Appendix. The implicit edge flux for Blakemore statistics

Conventions and premises. An edge of length h joins node i at x = xᵢ to node i+1 at x = xᵢ + h. The coordinate on it is s = (x − xᵢ)/h, a prime means d/ds, and the subscripts 0 and 1 mark values at s = 0 (node i) and s = 1 (node i+1). Here q > 0 is the elementary charge, k the Boltzmann constant, T the uniform temperature and ψ the electrostatic potential. On the edge, ψ is linear, the mobility μ, the band-edge densities of states and the band edges at ψ = 0 are constant, and the current density J is constant, counted positive along +x. The scaled potential step is d = q(ψ₁ − ψ₀)/(kT).

For electrons, η = (Eₙ − E_c)/(kT), where Eₙ is the quasi-Fermi energy and E_c = const − qψ the conduction band edge. The density is n = N_c F(η) with the Blakemore function

F(η) = 1/(exp(−η) + γ), γ ≥ 0,

and the current density is J = μ n dEₙ/dx. The Bernoulli function is B(x) = x/(exp(x) − 1), with B(0) = 1.

Problem 1. From the current law to a linear equation

Write J = (μkTN_c/h) j. Show that u = exp(η) obeys a linear differential equation with constant coefficients, and express u by the density.

Solution. From Eₙ = E_c + kTη and E_c = const − qψ follows dEₙ/dx = (kT/h)(η′ − d). Hence

j = F(η)(η′ − d). (1)

Division by F gives η′ = d + j(exp(−η) + γ). Multiplication by u = exp(η), with u′ = uη′, turns this into

u′ = a u + j, a = d + γj. (2)

The statistics thus enter as a shift γj of the potential step. For a given j, equation (2) is linear in u.

The density relation reads n/N_c = u/(1 + γu). Its inverse is u = 1/(N_c/n − γ), which is positive and finite for 0 < n < N_c/γ; for γ = 0 the upper limit is absent.

Problem 2. The two-point condition

The values u₀ = exp(η₀) and u₁ = exp(η₁) are prescribed. Find the equation that they impose on j.

Solution. For a ≠ 0 the solution of (2) that starts at u₀ is

u(s) = u₀ exp(as) + j (exp(as) − 1)/a. (3)

Setting s = 1 and solving for the j that stands outside a gives

j = a (u₁ − u₀ exp(a))/(exp(a) − 1).

The factor of u₁ is B(a). The factor of −u₀ is a exp(a)/(exp(a) − 1) = B(−a). Therefore

j = B(d + γj) exp(η₁) − B(−d − γj) exp(η₀). (4)

For a = 0, equation (2) gives u₁ − u₀ = j, which is (4) with B(0) = 1. So (4) covers both cases.

For γ = 0 the right-hand side no longer contains j, and u = n/N_c. Equation (4) then becomes the Scharfetter–Gummel flux j = [B(d)n₁ − B(−d)n₀]/N_c. For γ > 0 the unknown j stands on both sides, and the flux is implicit.

Problem 3. One root, with a known sign

Show that (4) has exactly one real root j* for any real d, η₀, η₁ and any γ ≥ 0, and that this root belongs to a positive density on the whole edge. Find its sign and an interval that contains it.

Solution. Consider the residual

G(j) = j − B(d + γj) u₁ + B(−d − γj) u₀.

For x ≠ 0,

B′(x) = [exp(x)(1 − x) − 1]/(exp(x) − 1)².

The numerator vanishes at x = 0 and has the derivative −x exp(x), so it has its maximum 0 there and is negative elsewhere. At x = 0 itself B′ = −1/2. Thus B decreases strictly.

As j grows, −B(d + γj)u₁ and B(−d − γj)u₀ therefore do not fall, and G′(j) ≥ 1. A continuous function with slope at least 1 runs from −∞ to +∞ and crosses zero once. This proves existence and uniqueness of j*.

The profile that belongs to j* has u′(s) = (a u₀ + j*) exp(as), by (3) for a ≠ 0 and by (2) for a = 0. This derivative does not change sign, so u(s) is monotone and stays between the positive numbers u₀ and u₁. The density is then positive and below N_c/γ at every point of the edge.

For the sign, set j = 0. Since B(−d) = exp(d)B(d), one has G(0) = −j_B with

j_B = B(d)u₁ − B(−d)u₀ = B(d)[exp(η₁) − exp(η₀ + d)].

If j_B > 0, then G(0) < 0 and G(j_B) ≥ G(0) + j_B = 0, so 0 < j* ≤ j_B. If j_B < 0, the same argument gives j_B ≤ j* < 0. If j_B = 0, then j* = 0.

The current therefore has the sign of η₁ − η₀ − d, which is the step of Eₙ/(kT) along the edge. It vanishes if and only if the quasi-Fermi energy is equal at both nodes.

Problem 4. Newton's method and the derivatives of the flux

Give the Newton step for (4), show that it converges from any start, bound the error of an iterate, and find the derivatives of j* with respect to η₀ and η₁ at fixed d.

Solution. The identity B(−x) = x + B(x) gives −B′(−x) = 1 + B′(x). With a = d + γj,

G′(j) = 1 − γB′(a)u₁ + γ[1 + B′(a)]u₀. (5)

The numbers −B′(a) and 1 + B′(a) = −B′(−a) are both positive and add up to 1, so G′ − 1 is γ times a weighted mean of u₀ and u₁. The Newton step replaces j by j − G(j)/G′(j).

A second differentiation gives

G″(j) = γ²B″(a)(u₀ − u₁).

With y = x/2 the Bernoulli function is B = y coth y − y, and

B″(x) = (y coth y − 1)/(2 sinh² y).

This is positive for y ≠ 0 because |tanh y| < |y|, and its limit at y = 0 is 1/6. So G is strictly convex for γ > 0 and u₀ > u₁, strictly concave for γ > 0 and u₀ < u₁, and a straight line for γ = 0 or u₀ = u₁.

For a straight line one step reaches the root. In the convex case each tangent lies below the graph, so its zero lies at or above j*. From the first step on, the iterates then do not increase and are bounded below by j*. Their limit satisfies G = 0 and equals j*. In the concave case the same holds with the order reversed: the iterates approach j* from below.

The error bound follows from G′ ≥ 1 and the mean value theorem:

|j − j*| ≤ |G(j)|. (6)

The residual of an iterate thus bounds its error without knowledge of the root.

Differentiating G = 0 at fixed d gives

∂j*/∂η₁ = B(a)u₁/G′(j*), ∂j*/∂η₀ = −B(−a)u₀/G′(j*),

with a = d + γj*. These are entries for the Jacobian matrix of the discrete continuity equation. The first is positive and the second negative, since B and G′ are positive.

Problem 5. Holes

For holes let η = (E_v − Eₚ)/(kT), with the valence band edge E_v = const − qψ and the hole quasi-Fermi energy Eₚ. Let p = N_v F(η), J = μp dEₚ/dx and J = (μkTN_v/h) j, where μ is now the hole mobility. Find the edge flux, with d defined as before.

Solution. From Eₚ = E_v − kTη follows dEₚ/dx = −(kT/h)(η′ + d), hence

j = −F(η)(η′ + d).

Now run along the edge backwards with r = 1 − s. Since dη/dr = −η′, the law becomes j = F(η)(dη/dr − d). This is (1) with the same j and the same d, but with the end values exchanged: the path starts at η₁ and ends at η₀. Equation (4) therefore turns into

j = B(d + γj) exp(η₀) − B(−d − γj) exp(η₁). (7)

All results of Problems 3 and 4 carry over when u₀ and u₁ change places. In particular, the root is unique, and it has the sign of

δ = η₀ − η₁ − d,

which is the step of Eₚ/(kT) from node i to node i+1.

A further bound comes from dividing the current law by F and integrating over the edge. The result is

j ∫₀¹ (N_v/p) ds = δ.

The profile is monotone, so N_v/p lies between its end values. For p₀ > p₁ and δ > 0 this gives

δ p₁/N_v < j < δ p₀/N_v. (8)

Problem 6. One edge in a p+ silicon emitter

A model of a p+ silicon emitter has γ = 0.27, an assumed valence-band density of states N_v = 3 × 10¹⁹ cm⁻³ and an assumed hole mobility μ = 50 cm²/(V s). At T = 300 K an edge of length h = 20 nm has the hole densities p₀ = 6 × 10¹⁹ cm⁻³ and p₁ = 4.5 × 10¹⁹ cm⁻³, and the potential rises by ψ₁ − ψ₀ = 12 mV. Find the current density. Compare it with the flux obtained by putting the same densities into the Scharfetter–Gummel formula.

Solution. Both densities lie below the limit N_v/γ = 1.11 × 10²⁰ cm⁻³. The inverse density relation u = 1/(N_v/p − γ) gives

u₀ = 4.348, η₀ = 1.470,
u₁ = 2.521, η₁ = 0.9247.

The scaled potential step is d = 0.4642, and δ = η₀ − η₁ − d = 0.0808. Since δ is positive, the current flows from node i to node i+1.

By Problem 3 with exchanged ends, the root lies between 0 and j_B = B(d)u₀ − B(−d)u₁ = 0.2653. Newton's method for (7), started at j = 0, gives

first step: j = 0.140420, residual of magnitude 2.1 × 10⁻⁴,
second step: j = 0.140534, residual of magnitude 1.4 × 10⁻¹⁰.

By (6) the last residual bounds the error of the second iterate. The iterates rise, as the concave case of Problem 4 requires for u₀ > u₁ in (7).

The bounds (8) are 0.121 and 0.162, and the root lies between them. The value j_B, which keeps η₀ and η₁ but drops γ from the flux, lies above the upper bound.

The current unit is μkTN_v/h = 3.11 × 10⁶ A/cm², so the current density of the model is

J = 4.37 × 10⁵ A/cm².

The Scharfetter–Gummel formula with the same densities gives

j_SG = [B(d)p₀ − B(−d)p₁]/N_v = −0.303.

Its sign is opposite to that of the root. The reason lies in the potential step at which each flux vanishes. The flux j_SG is zero at ψ₁ − ψ₀ = (kT/q) ln(p₀/p₁) = 7.44 mV. The Blakemore flux is zero at δ = 0, that is at

ψ₁ − ψ₀ = (kT/q)(η₀ − η₁) = 14.1 mV.

The second voltage is the larger one whenever p₀ > p₁ and γ > 0, because

u₀/u₁ = (p₀/p₁)(1 − γp₁/N_v)/(1 − γp₀/N_v) > p₀/p₁.

For each potential step between the two voltages, j_SG drives holes against the drop of their quasi-Fermi potential −Eₚ/q. The step of 12 mV lies in this window. The implicit flux (7) has the correct sign there, since its root has the sign of δ.

Between the two marked voltages the Scharfetter–Gummel flux is already negative while the implicit flux is still positive; outside this window the two signs agree. The curves show both scaled fluxes against the potential step ψ₁ − ψ₀, with p₀ = 6 × 10¹⁹ cm⁻³, p₁ = 4.5 × 10¹⁹ cm⁻³, N_v = 3 × 10¹⁹ cm⁻³, γ = 0.27 and T = 300 K held fixed.

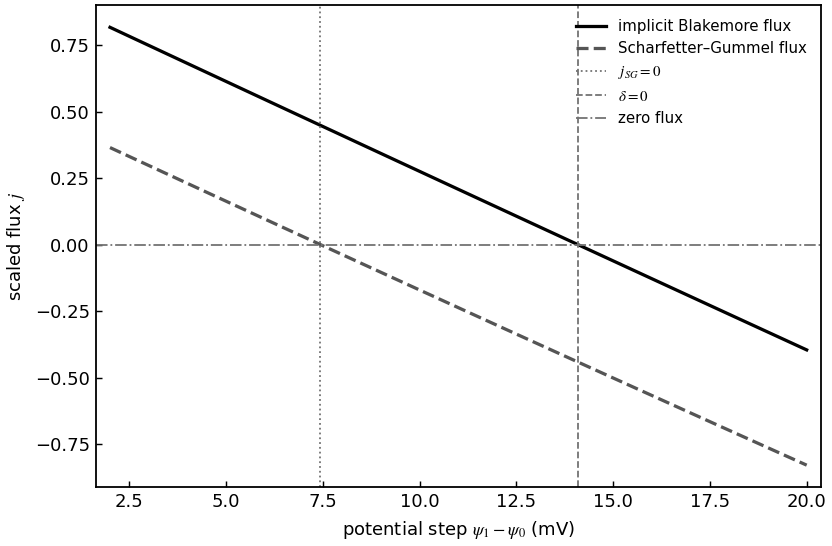

